## Minimum shadow bias at 0.55 NA and isotropic 4× reduction

### Problem

A hypothetical EUV projection system has wafer-side numerical aperture $\mathrm{NA}=$ 0.55 and the same reduction $M=$ 4 in both image directions. Its reflective mask carries a long, isolated, opaque absorber line of height $h=$ 60 nm with vertical sidewalls. The line runs perpendicular to the plane of incidence. The incident cone fills the mask-side aperture completely, and the reflected cone has the same size.

(a) Do the incident and reflected cones separate at a chief-ray angle of 6° from the mask normal? Find the smallest angle at which they do.

(b) Derive the minimum geometric shadow bias at the wafer, defined by the chief ray, and evaluate it.

(c) At this minimum, what absorber width on the mask gives a dark line of width $D=$ 16 nm at the wafer?

(d) The reduction is doubled at fixed $\mathrm{NA}$ and $h$. By what factor does the minimum bias fall?

(e) Show that averaging the shadow over the filled cone does not bring the bias below the result of (b), and evaluate the average.

**Model and conventions.** Light travels along straight rays and reflects specularly at the plane $z=0$ on which the absorber stands. Diffraction and penetration into the multilayer are left out. The $x$ axis lies in the plane of incidence and the line runs along $y$. Angles are measured from the mask normal in vacuum. The wafer side is telecentric and the imaging obeys the sine condition, so a pupil of radius $\mathrm{NA}$ in direction cosines at the wafer has radius
$$a=\frac{\mathrm{NA}}{M}$$
at the mask. Bias means the width of the dark image minus the demagnified absorber width.

### Solution

**(a) Separation of the cones.** Describe each beam by the directions pointing from the mask toward the optics that it uses. For chief-ray angle $\theta$, the directions toward the illuminator fill a disk of radius $a$ centred at $s_x=-\sin\theta$, $s_y=0$. The directions toward the projection optics fill an equal disk centred at $s_x=+\sin\theta$, $s_y=0$. The facing edges lie at $-\sin\theta+a$ and $\sin\theta-a$. The disks do not overlap if
$$\sin\theta-a\ \ge\ -\sin\theta+a ,$$
which gives
$$\boxed{\sin\theta\ \ge\ \frac{\mathrm{NA}}{M}}$$

Equality means that the cones touch. Here $a=$ 0.55/4 $=$ 0.1375, whereas the sine of 6° is 0.1045. The cones therefore overlap at 6°, over an interval of width $2(a-\sin\theta)=$ 0.0659 in $s_x$. The smallest separating angle is
$$\theta_{\min}=\arcsin\frac{\mathrm{NA}}{M},$$
with the value 7.90°.

**(b) Shadow bias.** Let the absorber occupy $0<x<w$ and $0<z<h$. Consider a chief ray that meets the mirror plane at $x_0$ and travels toward positive $x$.

- On the way in, its position at height $z$ is $x_0-z\tan\theta$. The absorber blocks it for $0<x_0<w+h\tan\theta$.
- On the way out, its position is $x_0+z\tan\theta$. The absorber blocks it for $-h\tan\theta<x_0<w$.

A point of the mirror is dark if either path is blocked. The union of the two intervals is $-h\tan\theta<x_0<w+h\tan\theta$, so the dark width on the mask is $w+2h\tan\theta$. Demagnification by $M$ and subtraction of $w/M$ give the wafer bias
$$b=\frac{2h\tan\theta}{M}.$$

The tangent increases with $\theta$ between 0 and 90°, so the smallest bias compatible with separated cones occurs at $\theta_{\min}$. With $\sin\theta_{\min}=\mathrm{NA}/M$,
$$\tan\theta_{\min}=\frac{\mathrm{NA}/M}{\sqrt{1-(\mathrm{NA}/M)^2}}=\frac{\mathrm{NA}}{\sqrt{M^2-\mathrm{NA}^2}},$$
and hence
$$\boxed{b_{\min}=\frac{2h\,\mathrm{NA}}{M\sqrt{M^2-\mathrm{NA}^2}}}$$

Since $\sqrt{M^2-\mathrm{NA}^2}<M$, this implies the simpler but weaker bound
$$b>\frac{2h\,\mathrm{NA}}{M^2}.$$

Insertion of the data gives
$$b_{\min}=\frac{2\,(60\ \text{nm})\,(0.55)}{4\sqrt{4^2-0.55^2}}=4.165\ \text{nm}.$$

The simpler bound is 4.125 nm. On the mask, the minimum bias corresponds to an extra dark width of $Mb_{\min}=$ 16.7 nm.

**(c) Corrected absorber width.** The dark width on the mask must be $MD$. Setting $w+2h\tan\theta_{\min}=MD$ gives
$$w=M\,(D-b_{\min}).$$
Numerically,
$$w=4\,(16\ \text{nm}-4.165\ \text{nm})=47.3\ \text{nm}.$$

An uncorrected absorber would have width $MD=$ 64 nm and would print a dark line of width $D+b_{\min}=$ 20.2 nm. The correction thus restores the line width at the stated angle; it does not remove the shadow.

**(d) Doubling the reduction.** Replacing $M$ by $2M$ in the result of (b) gives
$$\frac{b_{\min}(M)}{b_{\min}(2M)}
=\frac{2\sqrt{4M^2-\mathrm{NA}^2}}{\sqrt{M^2-\mathrm{NA}^2}}
=4\sqrt{\frac{M^2-\mathrm{NA}^2/4}{M^2-\mathrm{NA}^2}}>4 .$$

For the present data the minimum bias falls from 4.165 nm to 1.034 nm, a factor of 4.029. The simpler bound $2h\,\mathrm{NA}/M^2$ falls by a factor of 4: one factor of 2 comes from the smaller sine of the chief-ray angle, the other from the stronger demagnification. The smaller angle also lowers the ratio $\tan\theta/\sin\theta=1/\cos\theta$, which accounts for the rest of the fall in $b_{\min}$.

The minimum bias rises almost in proportion to $\mathrm{NA}$, and doubling the reduction makes this rise much flatter. The curves show $b_{\min}$ for $M=$ 4 and $M=$ 8 at a fixed absorber height $h=$ 60 nm, with the vertical line at $\mathrm{NA}=$ 0.55.

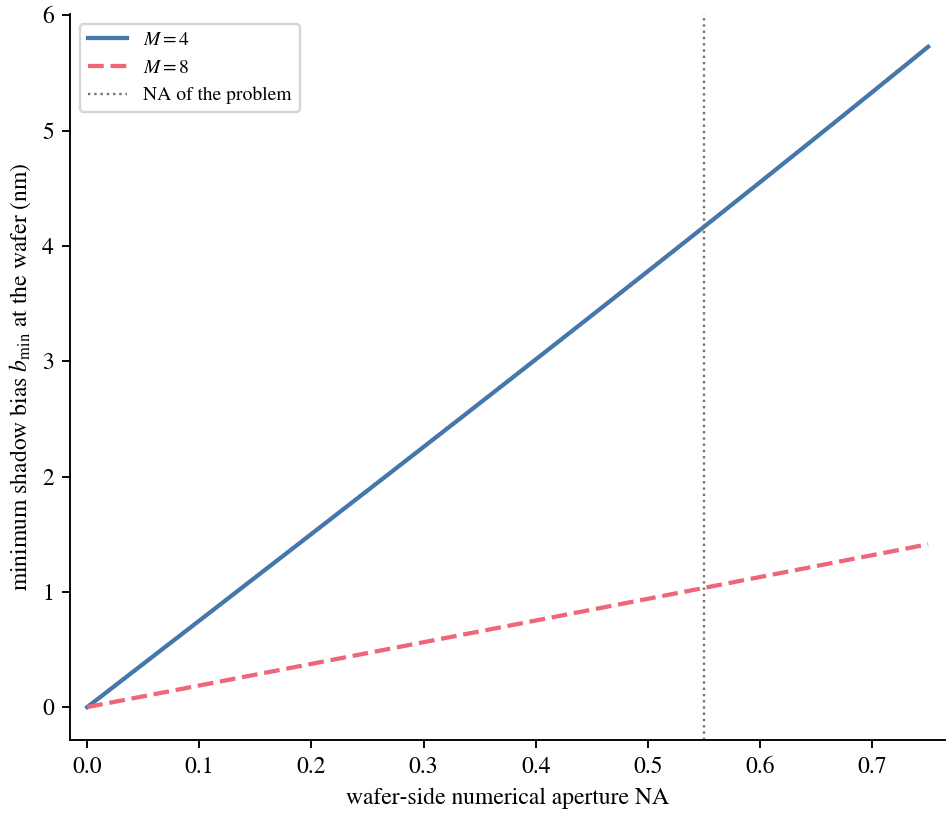

**(e) Average over the filled cone.** Let the incident radiance and the mirror reflectivity be the same for all directions in the cone. The power per mirror area from a solid angle $d\Omega$ at angle $\vartheta$ is proportional to $\cos\vartheta\,d\Omega=ds_x\,ds_y$, so equal areas of the pupil disk have equal weight.

A ray with direction cosines $s_x\ge0$, $s_y$ and $s_z=\sqrt{1-s_x^2-s_y^2}$ moves sideways by $s_x/s_z$ per unit height. The argument of (b) then gives it the wafer bias $2hs_x/(Ms_z)$. The average bias, which measures the reflected power lost beyond that lost on the area $w$ per unit length, is
$$\bar b=\frac{2h}{M}\,\frac{1}{\pi a^2}\int_{\text{disk}}\frac{s_x}{\sqrt{1-s_x^2-s_y^2}}\,ds_x\,ds_y .$$

Here the disk of radius $a$ is centred at $(\sin\theta,0)$ and lies inside the unit circle. Separation of the cones ensures $s_x\ge0$ throughout it. Dropping $s_y^2$ can then not increase the integrand, which is at least
$$f(s_x)=\frac{s_x}{\sqrt{1-s_x^2}},\qquad f''(s_x)=\frac{3s_x}{(1-s_x^2)^{5/2}}\ge0 .$$

The function $f$ is convex on the disk, and the mean of $s_x$ is $\sin\theta$. Jensen's inequality gives a mean of $f$ no smaller than $f(\sin\theta)=\tan\theta$. Therefore
$$\bar b\ \ge\ \frac{2h\tan\theta}{M}\ \ge\ b_{\min}.$$

At $\theta_{\min}$ the integral gives $\bar b=$ 4.206 nm, compared with $b_{\min}=$ 4.165 nm for the chief ray.